\section{Donnan exclusion and the assumption of a uniform membrane potential}

\subsection{Result}

A membrane carries negative fixed charge at mean concentration $X$ and is in equilibrium with a solution of a 1:1 salt of concentration $c$. Concentrations inside the membrane are counted per volume of membrane water. The counter-ion is the cation ($+$), the co-ion is the anion ($-$), and $\psi$ is the electric potential. The subscripts m and s denote membrane and solution. With the abbreviation
\begin{equation}
S=\sqrt{X^2+4c^2},
\end{equation}
the Donnan equilibrium of ideal ions in a membrane of uniform potential is
\begin{equation}
c_-^{\mathrm D}=\frac{S-X}{2},\qquad
\psi_{\mathrm m}-\psi_{\mathrm s}=-\frac{RT}{F}\,\mathrm{arsinh}\frac{X}{2c},\qquad
\Pi^{\mathrm D}=RT\,(S-2c),
\label{eq:donnan}
\end{equation}
where $\Pi$ is the osmotic excess pressure. For $X\gg c$ the first formula becomes $c_-^{\mathrm D}=c^2/X$.

The assumption examined here is the uniform potential. It is dropped by placing the fixed charge on the walls of flat water slits of half-width $h$ and permittivity $\varepsilon$. The departure from Eq.~\eqref{eq:donnan} is governed by
\begin{equation}
\beta=\frac{F^2Xh^2}{\varepsilon RT}.
\label{eq:beta}
\end{equation}
Let $\langle\cdot\rangle$ denote the average over the water in the slit. For $\beta\to0$ at fixed $X/c$,
\begin{align}
\langle c_-\rangle&=c_-^{\mathrm D}+\frac{\beta^2}{45}\,\frac{c^2}{S}+O(\beta^3),\label{eq:co}\\
\langle\psi\rangle-\psi_{\mathrm s}&=-\frac{RT}{F}\,\mathrm{arsinh}\frac{X}{2c}+\frac{RT}{F}\,\frac{\beta^2}{90}\,\frac{X}{S}+O(\beta^3),\label{eq:pot}\\
\Pi&=RT\,(S-2c)-\frac{\beta}{6}\,RTX+O(\beta^2).\label{eq:press}
\end{align}
The wall charge therefore raises the co-ion content, makes the mean potential less negative and lowers the pressure. The pressure changes in first order of $\beta$, the two averages in second order.

\subsection{Premises of the slit model}

The slit occupies $-h<x<h$ and is uniform along its plane. Each wall carries the charge per area $\sigma=-FXh$, so that the two walls together supply the mean concentration $X$. The field in the polymer behind the walls is zero. The ions are ideal point charges, pressure work on them is left out, and the water is incompressible, has uniform permittivity and exchanges freely with the solution.

The dimensionless quantities are
\begin{equation}
\varphi=\frac{F(\psi-\psi_{\mathrm s})}{RT},\qquad \xi=\frac{x}{h},\qquad r=\frac{X}{2c}.
\end{equation}
Primes denote derivatives with respect to $\xi$. By symmetry, averages are integrals over $0<\xi<1$.

\subsection{Where the assumption enters}

Equality of the electrochemical potential of each ion in slit and solution gives, at every point,
\begin{equation}
c_\pm(\xi)=c\,e^{\mp\varphi(\xi)},\qquad c_+(\xi)\,c_-(\xi)=c^2.
\label{eq:local}
\end{equation}
Electroneutrality of the slit as a whole is a statement about averages:
\begin{equation}
\langle c_+\rangle-\langle c_-\rangle=X.
\label{eq:neutral}
\end{equation}
The Donnan derivation inserts the concentrations of Eq.~\eqref{eq:neutral} into the product of Eq.~\eqref{eq:local}. This step replaces $\langle c_+\rangle\langle c_-\rangle$ by $\langle c_+c_-\rangle=c^2$, which is correct if $\varphi$ is uniform. In general,
\begin{equation}
\langle c_+\rangle\langle c_-\rangle=c^2\,\langle e^{\varphi}\rangle\langle e^{-\varphi}\rangle\ge c^2,
\label{eq:cs}
\end{equation}
by the Cauchy--Schwarz inequality applied to $e^{\varphi/2}$ and $e^{-\varphi/2}$.

With Eq.~\eqref{eq:neutral} the inequality reads $\langle c_-\rangle(\langle c_-\rangle+X)\ge c^2$. Its left side increases with $\langle c_-\rangle$ and equals $c^2$ at $c_-^{\mathrm D}$. Hence $\langle c_-\rangle\ge c_-^{\mathrm D}$. This argument uses no property of the slit shape, so the uniform potential gives a lower bound on the co-ion content for water domains of any shape under Eqs.~\eqref{eq:local} and \eqref{eq:neutral}.

\subsection{Proof of the first corrections}

\paragraph{Boundary-value problem.}
Poisson's equation $\varepsilon\,d^2\psi/dx^2=-F(c_+-c_-)$ and Gauss's law at the wall, $\varepsilon\,d\psi/dx=\sigma$ at $x=h$, become
\begin{equation}
\varphi''=\frac{\beta}{r}\sinh\varphi,\qquad \varphi'(0)=0,\qquad \varphi'(1)=-\beta.
\label{eq:pb}
\end{equation}
Integration over the half-slit returns the neutrality condition in the form $\langle\sinh\varphi\rangle=-r$.

\paragraph{Expansion.}
Put $\varphi=\varphi_{\mathrm D}+\beta\varphi_1+\beta^2\varphi_2+O(\beta^3)$ with $r$ fixed. In order zero the potential is constant, and neutrality gives
\begin{equation}
\sinh\varphi_{\mathrm D}=-r,\qquad \cosh\varphi_{\mathrm D}=\sqrt{1+r^2}=\frac{S}{2c}.
\end{equation}
This is the Donnan potential. In first order $\varphi_1''=\sinh\varphi_{\mathrm D}/r=-1$, and neutrality requires $\langle\varphi_1\rangle=0$. Therefore
\begin{equation}
\varphi_1=\frac16-\frac{\xi^2}{2},\qquad
\langle\varphi_1^2\rangle=\frac1{36}-\frac1{18}+\frac1{20}=\frac1{45}.
\label{eq:phi1}
\end{equation}
In second order $\varphi_2''=(\cosh\varphi_{\mathrm D}/r)\,\varphi_1=(S/X)\,\varphi_1\cdot1$, because $\cosh\varphi_{\mathrm D}/r=S/X$. Two integrations give
\begin{equation}
\varphi_2=\frac{S}{X}\left(\frac{\xi^2}{12}-\frac{\xi^4}{24}\right)+\text{const}.
\end{equation}

\paragraph{Co-ion content.}
Let $\delta=\varphi-\langle\varphi\rangle$. The mean potential cancels from the product in Eq.~\eqref{eq:cs}, and so do the terms in $\langle\delta^3\rangle$:
\begin{equation}
\langle e^{\varphi}\rangle\langle e^{-\varphi}\rangle
=1+\langle\delta^2\rangle+O(\beta^4)
=1+\frac{\beta^2}{45}-\frac{4\beta^3}{945}\,\frac{S}{X}+O(\beta^4).
\label{eq:product}
\end{equation}
The cubic term is $2\beta^3\langle\varphi_1\varphi_2\rangle$. The ratio of its magnitude to the quadratic term is $4\beta S/(21X)$.

Write the product as $1+v$. Neutrality then gives
\begin{equation}
\langle c_-\rangle=-\frac X2+\sqrt{\frac{X^2}{4}+c^2(1+v)}.
\end{equation}
Its derivative with respect to $v$ at $v=0$ is $c^2/S$. With $v=\beta^2/45$ this proves Eq.~\eqref{eq:co}. For $X\gg c$ the corrected exclusion law is $\langle c_-\rangle=(c^2/X)(1+\beta^2/45)$ to this order.

\paragraph{Mean potential.}
Since $\langle\delta\rangle=0$ and $\langle\delta^3\rangle=O(\beta^3)$,
\begin{equation}
-r=\langle\sinh\varphi\rangle=\sinh\langle\varphi\rangle\left(1+\frac{\beta^2}{90}\right)+O(\beta^3).
\end{equation}
Solving for $\langle\varphi\rangle$ to second order adds $(\beta^2/90)\,r/\sqrt{1+r^2}=(\beta^2/90)X/S$ to $\varphi_{\mathrm D}$, which proves Eq.~\eqref{eq:pot}.

\paragraph{Pressure.}
Here $\Pi$ is the normal pressure on a wall in excess of the solution pressure, with the electric force on the wall charge included. Balance of forces in the water makes the hydrostatic pressure minus $\varepsilon(d\psi/dx)^2/2$ independent of $x$. At the midplane the field is zero. Equilibrium of the solvent sets the hydrostatic excess there equal to the osmotic excess, so that
\begin{equation}
\Pi=RT\,[c_+(0)+c_-(0)-2c]=2RTc\,(C-1),\qquad C=\cosh\varphi(0).
\label{eq:mid}
\end{equation}
Equation~\eqref{eq:phi1} gives $\varphi(0)=\varphi_{\mathrm D}+\beta/6+O(\beta^2)$, and hence $C=S/(2c)-r\beta/6+O(\beta^2)$. Insertion proves Eq.~\eqref{eq:press}. By Eq.~\eqref{eq:beta}, the correction $-RTX\beta/6$ equals $-\sigma^2/(6\varepsilon)$, which contains neither temperature nor salt concentration at fixed $\varepsilon$ and $\sigma$.

\subsection{Solution without expansion}

The size of the omitted terms follows from Eq.~\eqref{eq:pb} itself. If $\varphi(0)$ were zero or positive, $\varphi$ could not decrease towards the wall, contrary to $\varphi'(1)=-\beta$. Thus $\varphi(0)<0$, and $\varphi$ falls from the midplane to the wall. Let $t=-\varphi'/\beta$, which runs from 0 to 1. Multiplying Eq.~\eqref{eq:pb} by $\varphi'$ and integrating gives
\begin{equation}
\cosh\varphi=C+\frac{r\beta}{2}\,t^2\equiv g(t),\qquad
\frac{dt}{d\xi}=\frac{\sqrt{g(t)^2-1}}{r}.
\end{equation}
The half-slit has unit length in $\xi$, so $C$ is fixed by
\begin{equation}
r\int_0^1\frac{dt}{\sqrt{g(t)^2-1}}=1.
\label{eq:C}
\end{equation}
The averages then follow by quadrature:
\begin{equation}
\frac{\langle c_-\rangle}{c}=r\int_0^1\frac{g\,dt}{\sqrt{g^2-1}}-r,\qquad
\langle\varphi\rangle=-r\int_0^1\frac{\mathrm{arcosh}\,g}{\sqrt{g^2-1}}\,dt,
\label{eq:quad}
\end{equation}
and $C$ gives the pressure through Eq.~\eqref{eq:mid}.

\subsection{Strong exclusion in closed form}

Let $c\to0$ at fixed $X$ and $h$. Then $\sinh\varphi$ in Eq.~\eqref{eq:pb} may be replaced by $-e^{-\varphi}/2$, and the solution is
\begin{equation}
\varphi=\varphi(0)+2\ln\cos(s\xi),\qquad s\tan s=\frac\beta2,\qquad 0<s<\frac\pi2.
\end{equation}
The averages of $e^{-\varphi}$ and $e^{\varphi}$ are proportional to those of $1/\cos^2(s\xi)$ and $\cos^2(s\xi)$. Since $\langle c_+\rangle\to X$,
\begin{equation}
\frac{\langle c_-\rangle}{c^2/X}\to
\frac12\left[\frac{\tan s}{s}+\left(\frac{\sin s}{s}\right)^2\right].
\label{eq:closed}
\end{equation}
For small $\beta$ the right side is $1+\beta^2/45$ to second order, in agreement with Eq.~\eqref{eq:product}. For $\beta\to\infty$, taken after $c\to0$, $s$ tends to $\pi/2$ and the right side approaches $\beta/\pi^2$. Then
\begin{equation}
\langle c_-\rangle\to\frac{F^2c^2h^2}{\pi^2\varepsilon RT}.
\end{equation}
In this limit the co-ion content no longer depends on $X$: added wall charge holds its counter-ions near the wall and leaves the co-ion content of the slit unchanged.

The first correction $1+\beta^2/45$ is compared with the closed form of Eq.~\eqref{eq:closed} in the figure, which shows the co-ion content relative to its uniform-potential value $c^2/X$ in the limit $c\to0$ at fixed $X$. The two curves agree at small $\beta$, but the first correction then rises too steeply: at $\beta=6$ it gives 1.80, against 1.36 from the closed form.

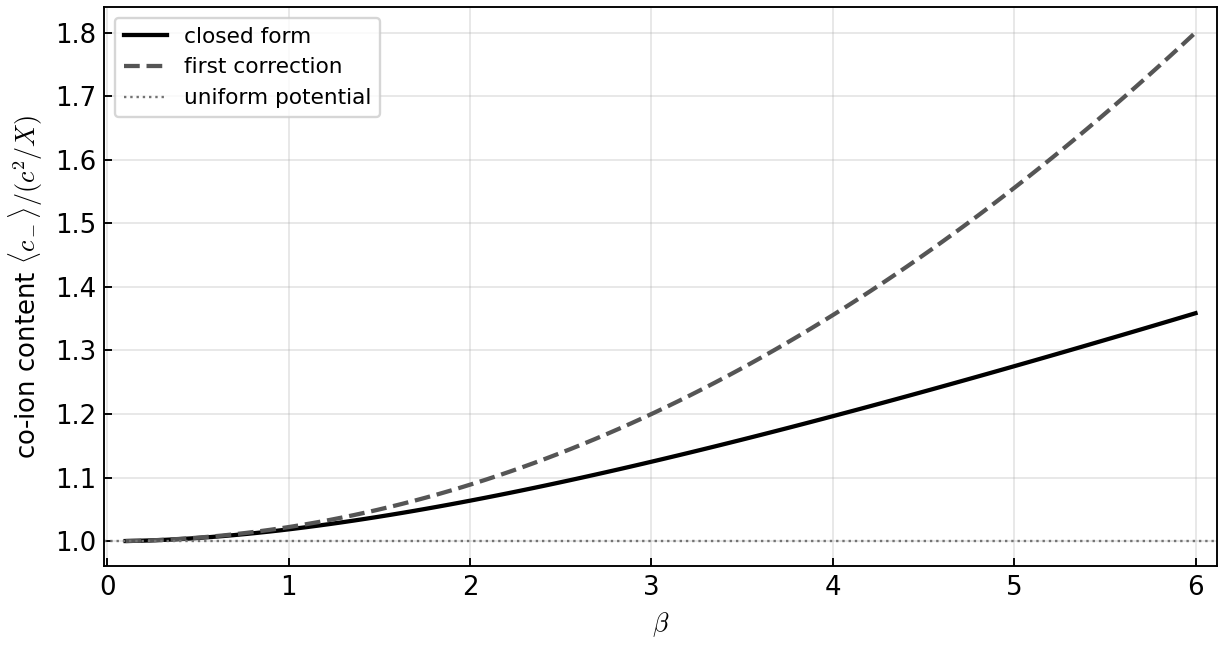

\subsection{Perfluorosulfonic acid membrane in sodium chloride solution}

The membrane is taken in its sodium form, in NaCl solution of concentration 100 mol\,m$^{-3}$ at 298 K. Its water is represented by the slit model with three assumed parameters: a fixed-charge concentration $X$ of 1000 mol\,m$^{-3}$ of water, a half-width $h$ of 0.5 nm and a relative permittivity of 80. The results below belong to this model.

Equation~\eqref{eq:beta} gives $\beta=$ 1.33, and $\beta^2/45=$ 0.0391. The three treatments yield:

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Uniform & With first & Without \\
 & potential & correction & expansion \\
\hline
$\langle c_-\rangle$ (mol\,m$^{-3}$) & 9.902 & 10.29 & 10.20 \\
$\langle\psi\rangle-\psi_{\mathrm s}$ (mV) & -59.38 & -58.89 & -58.98 \\
$\Pi$ (MPa) & 2.03 & 1.48 & 1.57 \\
\hline
\end{tabular}
\end{center}

The first column follows from Eq.~\eqref{eq:donnan}, the second from Eqs.~\eqref{eq:co}--\eqref{eq:press}, and the third from Eqs.~\eqref{eq:mid}, \eqref{eq:C} and \eqref{eq:quad}.

The first correction raises the co-ion content by 3.87 percent and shifts the mean potential by 0.492 mV. It lowers the pressure by 27.0 percent. The same potential profile thus disturbs the pressure more, in relative terms, than the co-ion content.

For co-ion content and pressure, the solution without expansion lies between the uniform-potential value and the first-corrected value. The first correction therefore has the right sign and overshoots. The total change is 3.06 percent in co-ion content and −22.6 percent in pressure. For the co-ions, the ratio $4\beta S/(21X)$ of the cubic to the quadratic term in Eq.~\eqref{eq:product} is 0.258 in magnitude.

At fixed $X$, $c$, $T$ and $\varepsilon$, the first correction to the co-ion content grows as $h^4$ and that to the pressure as $h^2$. Equation~\eqref{eq:co} without its remainder puts the co-ion correction at one tenth of $c_-^{\mathrm D}$ for a half-width of 0.634 nm.